Dear colleague,

Resist contours of a small hole depend on the pupil phase and on focus together. One Bessel series handles both, and the six problems below build it and then turn it into contour widths.

**Conventions.** The pupil has polar coordinates $(\rho,\theta)$ with $0\le\rho\le1$. The image point lies at distance $x$ from the axis and azimuth $\varphi$, with $r=x\,\mathrm{NA}/\lambda$ and $v=2\pi r$. The image is scalar, and defocus is the quadratic pupil phase $f\rho^2$. The integers $n\ge m\ge0$ have $n-m$ even, $p=(n-m)/2$ and $q=(n+m)/2$. Zernike radial polynomials have $R_n^m(1)=1$.

## Problem 1. Remove the angle

A point object gives the field
$$U=\frac1\pi\int_0^1\!\!\int_0^{2\pi}P(\rho,\theta)\,e^{if\rho^2}e^{iv\rho\cos(\theta-\varphi)}\rho\,d\theta\,d\rho .$$
Find the contribution of a pupil term $R_n^m(\rho)\cos m\theta$.

**Solution.** The Jacobi–Anger expansion gives
$$\int_0^{2\pi}\cos m\theta\;e^{iv\rho\cos(\theta-\varphi)}d\theta=2\pi i^mJ_m(v\rho)\cos m\varphi .$$
The term therefore contributes $2i^m V_{nm}\cos m\varphi$, where
$$V_{nm}(v,f)=\int_0^1e^{if\rho^2}R_n^m(\rho)J_m(v\rho)\,\rho\,d\rho .$$
What remains is this radial integral.

## Problem 2. Expand the focus factor from the pupil rim

Write $V_{nm}$ as a power series in $f$ times $e^{if}$, and bound the error after $L$ terms, for real $f$ and $v$.

**Solution.** Since $e^{if\rho^2}=e^{if}e^{-if(1-\rho^2)}$,
$$V_{nm}=e^{if}\sum_{l\ge1}\frac{(-if)^{l-1}}{(l-1)!}K_l,\qquad K_l=\int_0^1(1-\rho^2)^{l-1}R_n^mJ_m(v\rho)\rho\,d\rho .$$
The exponential series converges uniformly on $0\le\rho\le1$, so the exchange of sum and integral is allowed. With $|R_n^m|\le1$ and $|J_m|\le1$ we have $|K_l|\le\int_0^1(1-\rho^2)^{l-1}\rho\,d\rho=1/(2l)$. Term $l$ is thus at most $|f|^{l-1}/(2\,l!)$. Because $(L+1+k)!\ge(L+1)!\,k!$, the remainder obeys
$$|\text{remainder}|\le\frac{|f|^{L}e^{|f|}}{2\,(L+1)!},$$
whatever $v$, $n$ and $m$ are.

## Problem 3. Find functions whose transform is one Bessel function

Let $t=\rho^2$, $D=d/dt$, $\alpha=l-1$, and let $P_k^{(a,b)}$ denote the Jacobi polynomial with argument $2t-1$, for integers $a,b\ge0$. Rodrigues' formula reads
$$(1-t)^at^bP_k^{(a,b)}=\frac{(-1)^k}{k!}D^k\!\left[(1-t)^{a+k}t^{b+k}\right].$$
Show that, for $v>0$,
$$\int_0^1(1-\rho^2)^\alpha\rho^mP_j^{(\alpha,m)}J_m(v\rho)\rho\,d\rho=(-1)^j2^\alpha\frac{(\alpha+j)!}{j!}\,\frac{J_{m+\alpha+2j+1}(v)}{v^{\alpha+1}} .$$

**Solution.** First take
$$S_{s,\mu}=\int_0^1(1-\rho^2)^s\rho^{\mu+1}J_\mu(v\rho)\,d\rho .$$
Since $\frac{d}{d\rho}[\rho^{\mu+1}J_{\mu+1}(v\rho)]=v\rho^{\mu+1}J_\mu(v\rho)$, we get $S_{0,\mu}=J_{\mu+1}(v)/v$, and integration by parts gives $S_{s,\mu}=(2s/v)\,S_{s-1,\mu+1}$. Repeating this $s$ times,
$$S_{s,\mu}=2^s s!\,\frac{J_{\mu+s+1}(v)}{v^{s+1}} .$$

Now put Rodrigues' formula into the required integral, with $\rho\,d\rho=dt/2$, and integrate by parts $j$ times. The boundary terms vanish, because the bracket keeps a zero at both ends until the $j$-th derivative. Each derivative acts as
$$D\!\left[t^{-m/2}J_m(v\sqrt t)\right]=-\frac v2\,t^{-(m+1)/2}J_{m+1}(v\sqrt t).$$
The two factors $(-1)^j$ from Rodrigues and from the integrations cancel, and the derivatives supply $(-v/2)^j$. The integral equals
$$\frac{(-1)^j}{j!}\left(\frac v2\right)^{j}S_{\alpha+j,\,m+j},$$
which is the stated result.

## Problem 4. Expand the Zernike polynomial in these functions

With $R_n^m=\rho^mP_p^{(0,m)}$, find $g_j$ in $P_p^{(0,m)}=\sum_{j=0}^pg_jP_j^{(\alpha,m)}$.

**Solution.** Two standard properties are needed. The derivative rule gives
$$D^jP_p^{(0,m)}=\frac{(q+j)!}{q!}P_{p-j}^{(j,m+j)},$$
and the $P_j^{(\alpha,m)}$ are orthogonal with weight $(1-t)^\alpha t^m$ on $0\le t\le1$, with squared norm
$$h_j=\frac{(j+\alpha)!\,(j+m)!}{(2j+\alpha+m+1)\,j!\,(j+\alpha+m)!}.$$

Project on $P_j^{(\alpha,m)}$, use its Rodrigues formula and integrate by parts $j$ times:
$$g_jh_j=\frac{(q+j)!}{q!\,j!}\int_0^1(1-t)^\alpha\left[(1-t)^jt^{m+j}P_{p-j}^{(j,m+j)}\right]dt .$$
Apply Rodrigues to the bracket and integrate by parts $k=p-j$ times. The integral becomes
$$\frac1{k!}\int_0^1(1-t)^pt^q\,D^k(1-t)^\alpha\,dt=(-1)^k\binom{\alpha}{k}\frac{(\alpha+j)!\,q!}{(\alpha+j+q+1)!} .$$
Division by $h_j$ yields
$$g_j=(-1)^{p-j}\binom{\alpha}{p-j}\frac{(m+\alpha+2j+1)\,(q+j)!\,(m+\alpha+j)!}{(m+j)!\,(q+\alpha+j+1)!} .$$

## Problem 5. Assemble the series

Combine Problems 2 to 4, then check the result at $f=0$ and simplify it for $p=0$.

**Solution.** Multiply $g_j$ by the transform of Problem 3 and set $\alpha=l-1$. The signs combine to $(-1)^p$, and the factorials group into binomials:
$$K_l=2^{l-1}(l-1)!\sum_{j=0}^pc_{lj}\frac{J_{m+l+2j}(v)}{l\,v^l},$$
$$c_{lj}=(-1)^p(m+l+2j)\binom{m+j+l-1}{l-1}\binom{j+l-1}{l-1}\binom{l-1}{p-j}\bigg/\binom{q+l+j}{l} .$$
The factor $(l-1)!$ cancels against Problem 2, which leaves the extended Nijboer–Zernike series
$$\boxed{V_{nm}(v,f)=e^{if}\sum_{l=1}^\infty(-2if)^{l-1}\sum_{j=0}^pc_{lj}\frac{J_{m+l+2j}(v)}{l\,v^l}}$$
for real $f$ and $v>0$. The value at $v=0$ is the limit.

At $f=0$ the term $l=1$ remains, and $\binom{0}{p-j}$ selects $j=p$. Then $c_{1p}=(-1)^p$ and $V_{nm}=(-1)^pJ_{n+1}(v)/v$.

For $p=0$ the coefficient reduces to $c_{l0}=l$, so
$$V_{mm}=e^{if}\sum_{l\ge1}(-2if)^{l-1}\frac{J_{m+l}(v)}{v^l} .$$

## Problem 6. Contours of an i-line hole through focus

Take $\lambda=$ 365 nm, $\mathrm{NA}=$ 0.5, and planes from $z=$ −500 nm to +500 nm, with $z$ positive towards the lens. The time factor is $e^{-i\omega t}$, so the quadratic defocus phase has $f=\pi\,\mathrm{NA}^2z/\lambda$. The hole is treated as a point.

The model pupil carries an assumed spherical phase $\beta=$ 0.3 rad and an assumed astigmatic phase $\gamma=$ 0.3 rad, kept to first order:
$$P=1+i\left[\beta R_4^0(\rho)+\gamma R_2^2(\rho)\cos2\theta\right].$$
The model resist records the intensity in the plane $z$. Its edge lies at an assumed threshold of 0.3 times the aberration-free peak at $z=0$. Find the contour half-widths along $x$ ($\varphi=0$) and $y$ ($\varphi=90^\circ$).

**Solution.** Problem 1 gives, with $i\cdot i^2=-i$ for the astigmatic term,
$$I=|U|^2=4\left|V_{00}+i\beta V_{40}-i\gamma V_{22}\cos2\varphi\right|^2 .$$
The unaberrated peak is $I=1$, because $V_{00}(0,0)=1/2$. The functions $V_{00}$ and $V_{22}$ have $p=0$ and need the single sum. $V_{40}$ has $p=2$ and needs the double sum.

At the ends of the focus range $|f|=$ 1.08. With 12 terms in $l$, the bound of Problem 2 limits the error of each $V_{nm}$ to 5.7 × 10⁻¹⁰.

I solve $I=$ 0.3 for $v$ between 0.5 and 3.5, with $\cos2\varphi=+1$ for $x$ and $-1$ for $y$. The half-width is $v\lambda/(2\pi\,\mathrm{NA})$:

| $z$ (nm) | half-width along $x$ (nm) | half-width along $y$ (nm) |
|---:|---:|---:|
| −500 | 227.1 | 236.8 |
| −250 | 236.6 | 241.8 |
| 0 | 242.3 | 242.4 |
| +250 | 244.6 | 239.4 |
| +500 | 243.0 | 232.5 |

The table can be read backwards. Since $R_n^m$ and $J_m$ are real, $V_{nm}(v,-f)=V_{nm}(v,f)^*$, and therefore
$$I(-f;\beta,\gamma)=I(f;-\beta,-\gamma).$$

- **Astigmatism.** If $\gamma=0$, the contour is round. Here the $x$ half-width minus the $y$ half-width is 11 nm at +500 nm and −9.7 nm at −500 nm. The long axis turns from $x$ to $y$.
- **Spherical aberration.** If $\beta=0$, reversing $\gamma$ turns the contour by $90^\circ$. The two half-widths then swap between $+z$ and $-z$, and their mean is the same at both. Here the mean at +500 nm exceeds the mean at −500 nm by 5.8 nm.

At $z=0$ each $V_{nm}$ is real, so $\beta$ and $\gamma$ change the intensity in second order. In this two-term pupil, the first-order signals of both phases come from the defocused planes: compare $x$ with $y$ for astigmatism, and the mean width at $+z$ with that at $-z$ for spherical aberration.

The plane position $z$ runs from −500 nm to +500 nm in the plot of the two half-widths and their mean, with $\lambda=$ 365 nm, $\mathrm{NA}=$ 0.5, $\beta=$ 0.3 rad, $\gamma=$ 0.3 rad and the threshold 0.3 held fixed. The $x$ and $y$ curves cross close to $z=0$, where the long axis turns. The mean falls off more strongly towards negative $z$ than towards positive $z$, which is the mark of the spherical phase.

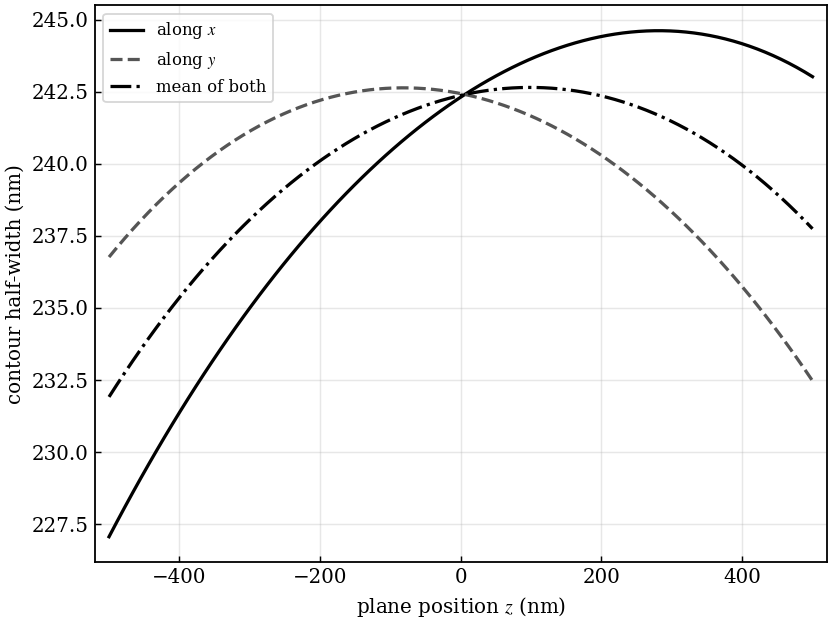

